# Surface tension, growth angle and inverse response from one weight-signal test

## Data

I model a silicon crystal of 300 mm diameter, pulled at the low rate $v=$ 7 μm/s with the melt level held fixed. Its radius is made to oscillate as $R+A\cos\omega t$ with a period of 1200 s. The amplitude $A$ is small enough for a linear response. The change of the differential weight signal $dF/dt$ is recorded as

$$y(t)=A\,(P\cos\omega t-Q\sin\omega t).$$

These readings are made for the exercise and rounded as data are:

| Quantity | Value, N/(m s) | Standard error, N/(m s) |
|---|---:|---:|
| $P$ | 3.57 | 0.04 |
| $Q$ | 0.881 | 0.008 |

I assume densities $\rho_s=$ 2300 kg/m³ for the crystal and $\rho_l=$ 2550 kg/m³ for the melt, and take $g=$ 9.81 m/s². I want the surface tension $\gamma$, the growth angle $\alpha_0$, and the zeros of the transfer from radius to $dF/dt$. What I infer belongs to this model.

## Forces and growth

My premises are a flat interface at height $h$ above the melt level, uniform gas pressure, and quasi-static forces. The crystal side tilts outward from the vertical by $\alpha$, counted along the downward growth direction. The meniscus at the edge then makes the angle $\theta=\alpha_0+\alpha$ with the vertical.

The gauge pressure under the interface is $-\rho_l g h$, so the melt pulls the crystal down. With surface tension and crystal mass $M$, the load is, up to a constant,

$$F=Mg+\pi R^2\rho_l g h+2\pi R\gamma\cos\theta .$$

The interface rises when growth lags the pull, so the growth rate is $v_g=v-\dot h$. Hence

$$\dot M=\pi\rho_sR^2(v-\dot h),\qquad \dot R=(v-\dot h)\tan\alpha .$$

For the meniscus I use the planar form. The horizontal force balance on the liquid outside the edge is $\gamma(1-\sin\theta)=\rho_l g h^2/2$. With $a=\sqrt{2\gamma/(\rho_l g)}$ this gives

$$h=a\sqrt{1-\sin\theta},\qquad h_\alpha=\frac{\partial h}{\partial\alpha}=-\frac a2\sqrt{1+\sin\theta}.$$

## Linear transfer

I expand about a cylinder, $\alpha=0$. To first order $\delta\dot R=v\alpha$, so $\delta h=h_\alpha\,\delta\dot R/v$. Differentiating $F$ and collecting terms gives

$$y=c_0\,\delta R+c_1\,\delta\dot R-c_2\,\delta\ddot R,\qquad G(s)=c_0+c_1s-c_2s^2,$$

where $h$ and $h_\alpha$ are taken at $\theta=\alpha_0$ and

$$c_0=2\pi R\rho_s g v,\qquad c_1=2\pi R\rho_l g h+2\pi\gamma\cos\alpha_0,$$

$$c_2=\frac{\pi R}{v}\left[(\rho_l-\rho_s)gR|h_\alpha|+2\gamma\sin\alpha_0\right].$$

The density difference enters because a falling meniscus adds solid mass while it removes liquid weight.

If $c_0>0$ and $c_2>0$, the two roots of $G$ have the negative product $-c_0/c_2$. They are therefore real, and one lies in the right half-plane.

## Reading the coefficients

Setting $s=i\omega$ gives $P=c_0+c_2\omega^2$ and $Q=c_1\omega$. The minus sign of the $s^2$ term thus appears as an in-phase signal larger than $c_0$. I find:

- $c_0=$ 0.149 N/(m s), from the assumed $\rho_s$
- $c_1=Q/\omega=$ 168 N/m
- $c_2=(P-c_0)/\omega^2=$ 1.25 × 10⁵ N s/m

$P$ exceeds $c_0$ by more than ten of its standard errors, so the data give $c_2>0$ before I know $\gamma$ or $\alpha_0$.

## Inferring surface tension and growth angle

I set $x=a/R$, $q=\sin\alpha_0$ and $\epsilon=(\rho_l-\rho_s)/\rho_l$. The two measured coefficients become

$$\kappa=\frac{c_1}{\pi\rho_l gR^2}=2x\sqrt{1-q}+x^2\sqrt{1-q^2},$$

$$\chi=\frac{c_2v}{\pi\rho_l gR^3}=\frac{\epsilon x}{2}\sqrt{1+q}+x^2q .$$

The first equation is quadratic in $x$, with the positive root

$$x(q)=\frac{\kappa}{\sqrt{1-q}+\sqrt{1-q+\kappa\sqrt{1-q^2}}}.$$

I insert it in the second and solve for $q$. To see that the root is unique for $0\le q<1$, I take the partial derivatives:

$$\kappa_x=2\sqrt{1-q}+2x\sqrt{1-q^2},\qquad \kappa_q=-\frac{x}{\sqrt{1-q}}-\frac{x^2q}{\sqrt{1-q^2}},$$

$$\chi_x=\frac\epsilon2\sqrt{1+q}+2xq,\qquad \chi_q=\frac{\epsilon x}{4\sqrt{1+q}}+x^2 .$$

At fixed $\kappa$, $dx/dq=-\kappa_q/\kappa_x$. Therefore $d\chi/dq=D/\kappa_x$ with

$$D=\kappa_x\chi_q-\kappa_q\chi_x .$$

Since $\kappa_q<0$ and the other three derivatives are positive, $D>0$. So $\chi$ rises steadily with $q$ and meets the measured value at most once.

The solution is $q=$ 0.197 and $x=$ 0.0516. With $\gamma=\rho_l gR^2x^2/2$ I obtain

- $\gamma=$ 0.750 N/m
- $\alpha_0=$ 11.4°
- meniscus height $h=$ 6.94 mm

## How the errors carry through

Inverting the two linearised equations gives

$$dx=\frac{\chi_q\,d\kappa-\kappa_q\,d\chi}{D},\qquad dq=\frac{\kappa_x\,d\chi-\chi_x\,d\kappa}{D},$$

$$d\kappa=\frac{dQ}{\pi\rho_l gR^2\omega},\qquad d\chi=\frac{v\,dP}{\pi\rho_l gR^3\omega^2}.$$

Then $d\gamma=2\gamma\,dx/x$ and $d\alpha_0=dq/\cos\alpha_0$. I treat the errors of $P$ and $Q$ as independent and hold all other inputs fixed. Raising each reading by one standard error shifts the results as follows:

| Reading raised | Shift of $\gamma$, N/m | Shift of $\alpha_0$, degrees |
|---|---:|---:|
| $Q$ | 0.0083 | −0.32 |
| $P$ | 0.0056 | 0.37 |

Adding the shifts in quadrature, I get

$$\gamma=(0.750\pm 0.010)\ \text{N/m},\qquad \alpha_0=(11.4\pm 0.5)^\circ .$$

An error in $Q$ moves the two parameters in opposite directions. An error in $P$ moves them in the same direction.

Growth angle $\alpha_0$ is varied in the plot, and each curve gives the surface tension $\gamma$ that one reading then requires, with $R=$ 150 mm, $v=$ 7 μm/s, the period of 1200 s and both densities held fixed. The curves cross at the inferred pair, $\alpha_0=$ 11.4° and $\gamma=$ 0.750 N/m. An error in $Q$ slides the crossing along the falling curve from $P$, and an error in $P$ slides it along the rising curve from $Q$.

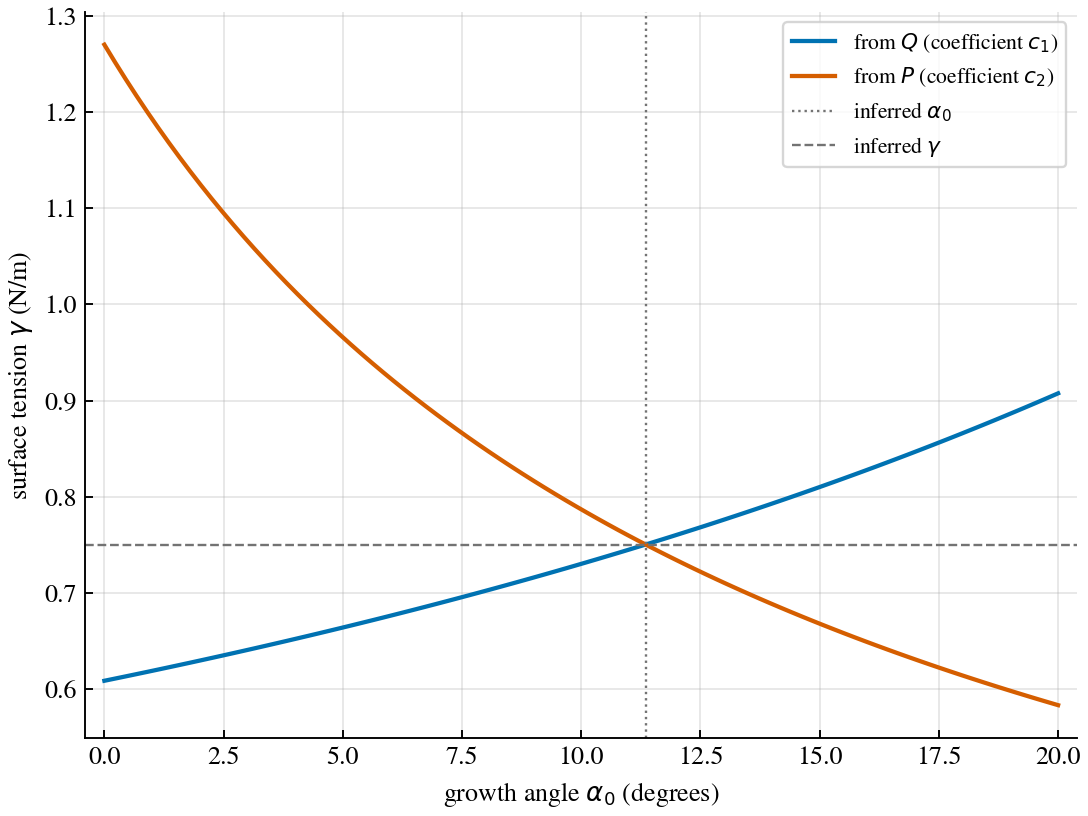

## The right-half-plane zero

The zero needs no separation of $\gamma$ from $\alpha_0$. With $s=\omega u$, the condition $G=0$ reads $c_0+Qu-(P-c_0)u^2=0$. Its positive root is

$$u=\frac{Q+S}{2(P-c_0)},\qquad S=\sqrt{Q^2+4c_0(P-c_0)} .$$

Differentiating the condition gives $du=(u\,dQ-u^2\,dP)/S$. The zero $z=\omega u$ and its standard error are

$$z=1.96\times10^{-3}\ \text{s}^{-1},\qquad \sigma_z=\frac{z}{S}\sqrt{\sigma_Q^2+u^2\sigma_P^2}=0.02\times10^{-3}\ \text{s}^{-1}.$$

The corresponding time is $1/z=$ 511 s.

For a radius change that starts from rest, $\delta R(0)=\delta\dot R(0)=0$, and grows more slowly than $e^{zt}$, the Laplace transform at $s=z$ gives

$$\int_0^\infty e^{-zt}y(t)\,dt=G(z)\int_0^\infty e^{-zt}\delta R(t)\,dt=0 .$$

A nonzero signal must therefore take both signs. As a definite case I let the radius widen as $\delta R=bt^2/2$, with $b>0$ small enough that $bt/v\ll1$ over the time considered. Then

$$y=b\left(\frac{c_0t^2}{2}+c_1t-c_2\right).$$

The signal starts at $-bc_2$, although the crystal is growing wider. It changes sign at

$$t_*=\frac{\sqrt{c_1^2+2c_0c_2}-c_1}{c_0}=588\ \text{s}.$$

Until $t_*$, a controller that takes a positive $y$ to mean a larger radius reads this widening crystal as too narrow.